A quantum defect measures how an atom's core shifts the outer energy levels. The core also shifts a free electron's wave, by a phase $\delta$. At zero kinetic energy, $\delta(mc^2+)/\pi$ equals the limit of the relativistic Sommerfeld defect $\mu_n$ for high $n$, so a single level can estimate it. The curves show the resulting error for s levels of a model atom (Dirac equation), extrapolated beyond the dots.

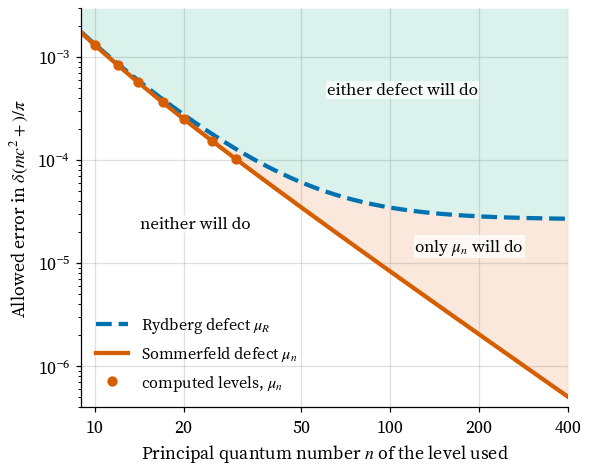

**1. You can accept an error of $10^{-4}$. Is $n=40$ high enough?**

Yes, with either defect. Along that gridline, both curves are crossed before 40.

**2. Now you need $10^{-5}$. What do you choose?**

Choose $\mu_n$, at a level just right of the solid curve's crossing. The dashed curve flattens above this gridline, so raising $n$ cannot rescue $\mu_R$.

**3. What would $10^{-7}$ require?**

From $n=40$ to 400 the solid curve falls about two decades, so the error scales roughly as $1/n^2$. A hundredfold improvement needs ten times your previous crossing: $n\approx900$.

**4. Your program gives only $\mu_R$. Can you still reach $10^{-5}$?**

Yes. The non-relativistic Rydberg formula puts a relativistic shift into $\mu_R$, nearly $\alpha^2/2$ with $\alpha\approx1/137$. Work it out: it matches the dashed plateau. Subtract it and use $n=100$; the remaining error nearly follows the solid curve.